# Film-controlled breakthrough of a dry bed with a rectangular isotherm

## Statement

A gas carrying a reactive component at concentration $c_0$ flows through a fresh packed bed of length $L$ and cross-section $A$. The superficial velocity $u$ is the volume flow divided by $A$. Per unit bed volume the solid takes up the component at the rate $kc$, where $c$ is the local concentration, until its loading $q$ reaches the capacity $q_b$. The number of transfer units $N$ and the stoichiometric time $t_s$ are defined by

$$N=\frac{kL}{u},\qquad t_s=\frac{q_bL}{u\,c_0}. \tag{1}$$

The inlet layer saturates at $t_1=t_s/N$, and the whole bed is saturated at $t_2=t_s(1+1/N)$. The outlet concentration is

$$\frac{c(L,t)}{c_0}=\begin{cases}e^{-N}, & 0<t\le t_1,\\ \exp\left[N\left(\dfrac{t}{t_s}-1\right)-1\right], & t_1\le t\le t_2,\\ 1, & t\ge t_2.\end{cases} \tag{2}$$

The time $t$ is counted at each depth from the arrival of the first feed gas at that depth. If the outlet must not exceed $fc_0$, with $0<f<1$ and $\Lambda=\ln(1/f)$, the service time is

$$t_b=t_s\left(1-\frac{\Lambda-1}{N}\right)\qquad\text{for } N\ge\Lambda. \tag{3}$$

For $N<\Lambda$ the limit is exceeded from the start.

These results hold under the following premises.

1. The bed is uniform, at constant temperature and pressure, and is treated as a continuum. The gas moves in plug flow at constant $u$, without axial diffusion or dispersion.
2. The grains are spheres of diameter $d_p$, and the voids between them take the fraction $\varepsilon$ of the bed volume. The concentration $c$ is an amount per volume of gas, while $q$ and $q_b$ are amounts per volume of bed. Whatever is inside a grain counts towards $q$.
3. The isotherm is rectangular: the equilibrium loading is $q_b$ at every positive concentration, and nothing is released.
4. The whole resistance to uptake lies in the gas film around the grains. The flux through the film is $k_f(c-c_s)$, with a constant coefficient $k_f$, and the concentration $c_s$ at the grain surface is in equilibrium with the loading of the grain.
5. The bed starts with $c=q=0$. From the clock time $t_c=0$ onwards the inlet, at depth $z=0$, is held at $c_0$.

Problems 1 to 5 prove equation (2), and Problem 6 proves equation (3). Problem 7 treats changes of the feed, and Problem 8 applies the results to hydrogen selenide on porous zinc oxide.

## Problem 1. The rate law and the balance

Express $k$ through the film coefficient and the grain size. Write the balance of the reactive component, and remove its gas accumulation term by a change of the time variable.

**Solution.** A sphere has the surface-to-volume ratio $6/d_p$, and the grains fill the fraction $1-\varepsilon$ of the bed. Their outer area per bed volume is therefore $a=6(1-\varepsilon)/d_p$.

By premise 3, a grain with $q<q_b$ cannot be in equilibrium with a positive concentration, so $c_s=0$ at its surface. The uptake per bed volume is then $k_fac$, which gives

$$k=k_fa=\frac{6(1-\varepsilon)k_f}{d_p}. \tag{4}$$

The coefficient $k$ is an inverse time. A grain with $q=q_b$ takes up nothing more.

A slice of thickness $dz$ holds the amount $(\varepsilon c+q)A\,dz$, and the flow carries $Auc$ per unit time through each of its faces. Conservation of the component requires

$$\varepsilon\frac{\partial c}{\partial t_c}+u\frac{\partial c}{\partial z}+\frac{\partial q}{\partial t_c}=0.$$

The gas in the voids moves at the speed $u/\varepsilon$, so the first feed gas reaches the depth $z$ at $t_c=\varepsilon z/u$. Define the local time

$$t=t_c-\frac{\varepsilon z}{u}.$$

By the chain rule, $\partial/\partial t_c$ becomes $\partial/\partial t$, and $\partial/\partial z$ at fixed $t_c$ becomes $\partial/\partial z-(\varepsilon/u)\,\partial/\partial t$, with the new depth derivative taken at fixed $t$. The two terms in $\varepsilon\,\partial c/\partial t$ cancel, leaving

$$u\frac{\partial c}{\partial z}=-\frac{\partial q}{\partial t},\qquad \frac{\partial q}{\partial t}=\begin{cases}kc, & q<q_b,\\ 0, & q=q_b.\end{cases} \tag{5}$$

The conditions are $q(z,0)=0$ and $c(0,t)=c_0$ for $t>0$. The gas held in the voids is contained in the definition of $t$: at the outlet the clock time exceeds $t$ by the transit time $\varepsilon L/u$.

## Problem 2. Reduction to one ordinary differential equation

Scale the equations (5). Show that the time integral of the concentration obeys an ordinary differential equation in depth, and that this equation has a unique solution.

**Solution.** Introduce the length of a transfer unit and the time

$$H=\frac{u}{k}=\frac{L}{N},\qquad t_1=\frac{q_b}{kc_0}=\frac{t_s}{N},$$

and the scaled variables

$$\xi=\frac{z}{H},\qquad \tau=\frac{t}{t_1},\qquad X=\frac{c}{c_0},\qquad Y=\frac{q}{q_b}.$$

The outlet lies at $\xi=N$, and $\tau=Nt/t_s$. The equations (5) become $\partial X/\partial\xi=-\partial Y/\partial\tau$, with $\partial Y/\partial\tau=X$ while $Y<1$ and $\partial Y/\partial\tau=0$ afterwards.

Define the exposure of the layer at $\xi$ as

$$W(\xi,\tau)=\int_0^\tau X(\xi,\tau')\,d\tau'=\frac{k}{q_b}\int_0^t c(z,t')\,dt'.$$

Since $X\ge0$, the exposure does not decrease with time. Until the layer saturates, $Y$ and $W$ have the same time derivative and the same initial value, so $Y=W$. Saturation occurs when $W$ reaches 1, and from then on $Y=1$ while $W\ge1$. Both cases are covered by

$$Y=\min(W,1),\qquad X=\frac{\partial W}{\partial\tau}. \tag{6}$$

Integrating the scaled balance over time from 0 to $\tau$, with $Y(\xi,0)=0$, gives $\partial W/\partial\xi=-Y$. At the inlet $X=1$, so the exposure there equals $\tau$. Hence

$$\frac{\partial W}{\partial\xi}=-\min(W,1),\qquad W(0,\tau)=\tau. \tag{7}$$

For each fixed $\tau$ this is an initial-value problem in $\xi$. Its right side is Lipschitz continuous in $W$ with constant 1, so by the Picard–Lindelöf theorem the solution is unique. The length of the bed does not appear in equation (7). The state at a given depth is therefore independent of how much bed lies behind it.

## Problem 3. The bed before the inlet layer saturates

Find the concentration and the loading for $0<\tau\le1$, and the time at which the first layer saturates.

**Solution.** The exposure starts from $\tau\le1$ at the inlet and falls with depth, so $W\le1$ throughout the bed. Equation (7) reduces to $\partial W/\partial\xi=-W$. Its solution, with the relations (6), gives

$$W=Y=\tau e^{-\xi},\qquad X=e^{-\xi}. \tag{8}$$

In the original variables,

$$c=c_0e^{-z/H},\qquad q=kc_0t\,e^{-z/H}.$$

The concentration profile is stationary, while the loading grows in proportion to time at every depth. The outlet stays at $c/c_0=e^{-N}$, which is the first line of equation (2) and does not involve the capacity.

The loading is largest at the inlet. It reaches $q_b$ there at $\tau=1$, that is at $t=t_1=q_b/(kc_0)$, a time that does not depend on the length of the bed.

## Problem 4. The travelling front

Solve equation (7) for $\tau\ge1$. Find the depth $z_f$ of the saturated zone and the profiles ahead of it.

**Solution.** The exposure now starts from a value of at least 1. As long as $W\ge1$, equation (7) reads $\partial W/\partial\xi=-1$, so

$$W=\tau-\xi,\qquad X=Y=1\qquad\text{for }\xi\le\tau-1. \tag{9}$$

The saturated zone ends at $\xi_f=\tau-1$, where $W=1$. Beyond this point the equation is $\partial W/\partial\xi=-W$, with the starting value 1 at $\xi_f$. Thus $W=e^{-(\xi-\xi_f)}$. This function equals its own derivative with respect to $\tau$, so the relations (6) give

$$W=X=Y=e^{\tau-1-\xi}\qquad\text{for }\xi\ge\tau-1. \tag{10}$$

At $\tau=1$ equations (8) and (10) agree, and at $\xi=\xi_f$ equations (9) and (10) agree. The concentration and the loading are continuous across both boundaries.

In the original variables, while the front is inside the bed,

$$z_f=v\,(t-t_1),\qquad v=\frac{H}{t_1}=\frac{uc_0}{q_b}=\frac{L}{t_s}, \tag{11}$$

and ahead of the front

$$\frac{c}{c_0}=\frac{q}{q_b}=\exp\left(-\frac{z-z_f}{H}\right).$$

From $t_1$ onwards the profile keeps its shape and advances by $v$ per unit of local time. The capacity and the feed fix $v$, and the ratio $u/k$ fixes the decay length $H$.

Since $vt_1=H$, the front lies at $z_f=vt-H$. If all the feed were stored in a saturated zone with a sharp end, that zone would reach the depth $vt$. The front lags behind this depth by one transfer unit, because the amount that has passed beyond the front is

$$Aq_b\int_{z_f}^{\infty}e^{-(z-z_f)/H}\,dz=Aq_bH.$$

The part of this integral with $z>L$ is the amount that has left the bed, as Problem 5 confirms.

## Problem 5. The outlet curve and its mass balance

Derive the remaining two lines of equation (2). Check that the bed retains its full capacity in the end, and find the amount that has escaped by a time between $t_1$ and $t_2$.

**Solution.** The outlet lies ahead of the front as long as $N\ge\tau-1$. Setting $\xi=N$ and $\tau=Nt/t_s$ in equation (10) gives

$$\frac{c(L,t)}{c_0}=e^{\tau-1-N}=\exp\left[N\left(\frac{t}{t_s}-1\right)-1\right]$$

for $1\le\tau\le N+1$, which is the interval $t_1\le t\le t_2$. The final $-1$ in the exponent is the lag of one transfer unit found in Problem 4. At $\tau=N+1$ the front reaches the outlet, and from then on equation (9) gives $c=c_0$. This completes the proof of equation (2).

Between $t_1$ and $t_2$ the logarithm of the outlet concentration is a straight line in time, with slope $N/t_s=1/t_1$. Each tenfold rise takes the time $t_1\ln10$. For $N\ge1$ the stoichiometric time lies in this interval, and the outlet at $t=t_s$ is $c_0/e$, whatever the value of $N$.

The amount finally retained is the time integral of $Au\,[c_0-c(L,t)]$. In scaled form the integral is

$$\int_0^1\left(1-e^{-N}\right)d\tau+\int_1^{N+1}\left(1-e^{\tau-1-N}\right)d\tau=\left(1-e^{-N}\right)+N-\left(1-e^{-N}\right)=N.$$

The scale factor is $Auc_0t_1=Aq_bH$. The retained amount is therefore $Aq_bHN=Aq_bL$, the capacity of the bed.

The amount that has escaped by the time $t$ is $Au\int_0^t c(L,t')\,dt'=Aq_bH\,W(N,\tau)$. By equation (10), $W=X$ at the outlet between $t_1$ and $t_2$, so

$$n_{\mathrm{out}}=Aq_bH\,\frac{c(L,t)}{c_0}. \tag{12}$$

This equals $Aq_b\int_L^\infty e^{-(z-z_f)/H}dz$, the part of the profile that lies beyond the outlet.

## Problem 6. Service time and use of the capacity

The service time $t_b$ is the time up to which the outlet stays at or below $fc_0$. Find $t_b$, the shortest bed that meets the limit, and the fraction of the capacity used at $t_b$. Find also the warning time given by a sampling port inside the bed.

**Solution.** By equation (2) the outlet starts at $c_0e^{-N}$ and does not decrease. The limit can be met if $e^{-N}\le f$, and it is exceeded from the start otherwise. The condition is $N\ge\Lambda$, or

$$L\ge L_{\min}=H\Lambda.$$

For such a bed, set the second line of equation (2) equal to $f=e^{-\Lambda}$. Then $N(t_b/t_s-1)-1=-\Lambda$, and

$$t_b=t_s-(\Lambda-1)\,t_1=\frac{L-H(\Lambda-1)}{v}. \tag{13}$$

With $t_1=t_s/N$ this is equation (3). A bed of length $L_{\min}$ serves for the time $t_1$, and each further length $\Delta L$ adds $\Delta L/v$.

At $t_b$ the front stands at $\xi_f=N-\Lambda$, a distance $L_{\min}$ before the outlet. The used fraction of the capacity is the mean of $Y$ over the bed:

$$\eta=\frac1N\left[(N-\Lambda)+\int_{N-\Lambda}^{N}e^{N-\Lambda-\xi}\,d\xi\right]=1-\frac{\Lambda-1+f}{N}. \tag{14}$$

The unused capacity corresponds to a length $L(1-\eta)=H(\Lambda-1+f)$ of fresh bed, which is independent of $L$. The fraction of the capacity that has been fed is $t_b/t_s$. It exceeds $\eta$ by $f/N$, in agreement with the escaped amount in equation (12).

By Problem 2, a port at the depth $z_m$ sees the outlet curve of a bed of length $z_m$. For $L_{\min}\le z_m<L$, equation (13) shows that the port reaches the limit earlier than the outlet, in local time, by

$$\Delta t=\frac{L-z_m}{v}. \tag{15}$$

## Problem 7. Changes of the feed

(a) Replace the constant inlet concentration by a function $c_{\mathrm{in}}(t)\ge0$, at constant $u$, and find the outlet. (b) Return to a constant feed, and add inert gas so that the flow is multiplied by $m>1$ while the supply of the reactive component stays the same. With $k$ and the permitted outlet concentration held fixed, find the new service time.

**Solution.** (a) Define the dose $D(t)=\int_0^t c_{\mathrm{in}}\,dt'$ and the stoichiometric dose $D_s=q_bL/u$. With $W=(k/q_b)\int_0^t c\,dt'$, the steps leading to equation (7) are unchanged, except that the inlet value is now $\tau=kD/q_b=ND/D_s$. The solutions for $W(\xi,\tau)$ in equations (8) to (10) therefore still hold. The concentration follows from

$$c=\frac{q_b}{k}\frac{\partial W}{\partial t}=c_{\mathrm{in}}(t)\,\frac{\partial W}{\partial\tau}.$$

For $D_s/N\le D\le D_s(1+1/N)$ the outlet is

$$c(L,t)=c_{\mathrm{in}}(t)\exp\left[N\left(\frac{D}{D_s}-1\right)-1\right]. \tag{16}$$

The transmitted fraction depends on the history of the feed through the dose $D$. If the inlet switches between $c_0$ and zero while the carrier gas keeps flowing, the limit is reached when the accumulated feed time equals $t_b$.

(b) Dilution replaces $u$ by $mu$ and $c_0$ by $c_0/m$. The product $uc_0$ is unchanged, and so is $t_s$. The other quantities change as $N\to N/m$, $t_1\to mt_1$ and $\Lambda\to\Lambda-\ln m$. Provided that $N/m\ge\Lambda-\ln m>0$, equation (13) gives

$$t_b(m)=t_s-m\,t_1\,(\Lambda-\ln m-1). \tag{17}$$

For $m=2$ the change of the service time is $t_b(2)-t_b=-t_1(\Lambda-1-2\ln2)$. Doubling the flow by dilution thus shortens the service time when $\Lambda>1+2\ln2$, although it halves the inlet concentration.

## Problem 8. Hydrogen selenide on porous zinc oxide

Nitrogen at $T$ = 300 K and $p$ = 100 kPa carries hydrogen selenide at a mole fraction $y_0$ = 500 ppm. It flows at $u$ = 0.1 m/s through a bed of porous zinc oxide grains, 0.2 m in diameter and 0.25 m long. The outlet limit is set at 0.05 ppm. The formula masses are 81.38 amu for ZnO and 80.99 amu for H₂Se.

The bed is treated as a model system that obeys premises 1 to 5, with an ideal gas and the assumed irreversible uptake

$$\mathrm{ZnO(s)+H_2Se(g)\longrightarrow ZnSe(s)+H_2O(g)}.$$

One formula unit of oxide binds one molecule of hydride, and the amount of gas is unchanged, consistent with a constant $u$. The following parameters are assumed, so the results are those of the model:

- void fraction $\varepsilon$ = 0.4;
- grain diameter $d_p$ = 4 mm;
- mass of oxide per grain volume, pores included, $\rho_p$ = 2000 kg/m³;
- fraction of the oxide available for reaction, $\varphi$ = 0.2;
- film coefficient $k_f$ = 0.02 m/s.

(a) Find $N$, $t_s$ and the outlet curve. (b) Find the service time and the amounts bound and escaped by then. (c) Find the warning time of a port at the depth 0.2 m. (d) Find the service time when the flow is doubled with nitrogen at unchanged $k_f$. (e) At the original flow, find how many complete runs the bed serves if the hydride is fed for 0.5 h per run.

**Solution.** (a) The ideal gas law gives the inlet concentration $c_0=y_0p/(RT)$ = 0.0200 mol/m³, where $R$ is the gas constant. With $M$ the molar mass of zinc oxide, the capacity is $q_b=\varphi(1-\varepsilon)\rho_p/M$ = 2950 mol/m³.

The outer grain area is $a$ = 900 m² per m³ of bed, and equation (4) gives $k$ = 18 s⁻¹. A transfer unit is $H$ = 5.56 mm long. From the definitions (1),

$N$ = 45 and $t_s$ = 102.2 h.

The inlet layer saturates at $t_1$ = 2.27 h. Until then the outlet fraction is $e^{-N}$ = 2.86 × 10⁻²⁰. The front then advances at $v$ = 2.45 mm/h and reaches the outlet at $t_2$ = 104.4 h. Between these times the second line of equation (2) applies, and the outlet concentration rises tenfold every 5.23 h. Clock times at the outlet are later than these local times by the transit time of 1 s.

Solving the second line of equation (2) for the time gives $t=t_s+t_1[1+\ln(c/c_0)]$, and equation (11) gives the saturated depth $z_f=L+H\ln(c/c_0)$.

| Outlet mole fraction (ppm) | Time $t$ (h) | Saturated depth $z_f$ (mm) |
|---|---|---|
| 0.05 | 83.5 | 198.8 |
| 0.50 | 88.8 | 211.6 |
| 5.0 | 94.0 | 224.4 |
| 50 | 99.2 | 237.2 |
| 184 | 102.2 | 244.4 |
| 500 | 104.4 | 250.0 |

(b) The limit corresponds to $f$ = 1.00 × 10⁻⁴ and $\Lambda$ = 9.21. The shortest bed that meets it has $L_{\min}$ = 51.2 mm. The given bed is longer, so equation (3) applies and gives the service time

$t_b$ = 83.5 h.

The capacity of the bed is $Aq_bL$ = 23.2 mol. By equation (14), 81.8 % of it is used at $t_b$, which corresponds to 1.53 kg of hydrogen selenide. By equation (12), the mass that has escaped over the whole service time is 4.17 mg.

(c) The port lies deeper than $L_{\min}$, so equation (15) applies. In local time, the port reaches the limit 20.4 h before the outlet does.

(d) With $m=2$ the bed has 22.5 transfer units, against the 8.52 now required, so equation (17) applies. Since $\Lambda>1+2\ln2$, the service time falls, from 83.5 h to 68.0 h.

On a logarithmic scale the outlet curve rises only half as steeply at the doubled flow, so it crosses the limit of 0.05 ppm earlier, although it levels off at only 250 ppm. The figure shows the mole fraction from equation (2) against local time for both flows, with the same bed, the same $k$ and the same supply of hydride. The curve of the port at $z_m$ = 0.2 m, drawn for the original flow, has the shape of the outlet curve at that flow and precedes it by the warning time of 20.4 h.

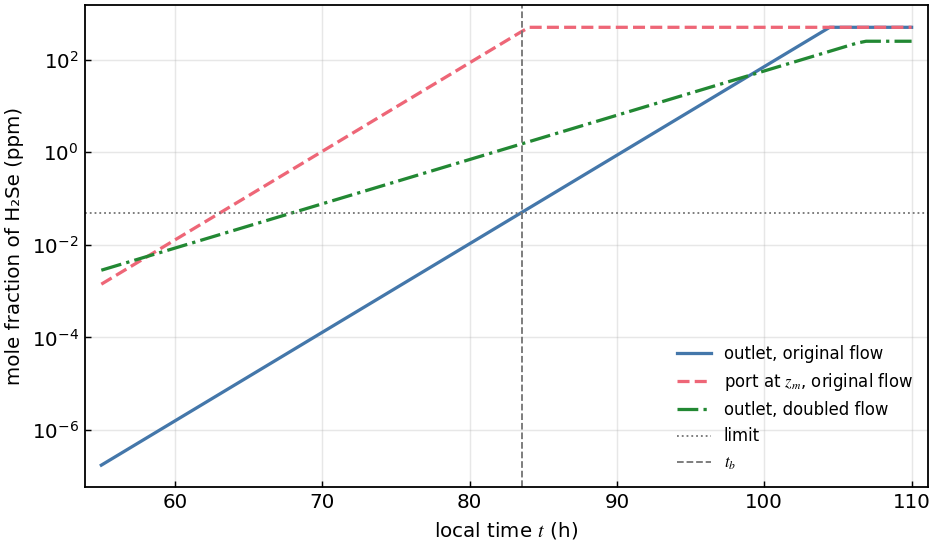

(e) By equation (16), pauses under flowing nitrogen add nothing to the dose, and the limit is reached when the accumulated feed time equals $t_b$. The number of complete runs is the integer part of $t_b$ divided by the feed time per run. The model bed serves 167 complete runs.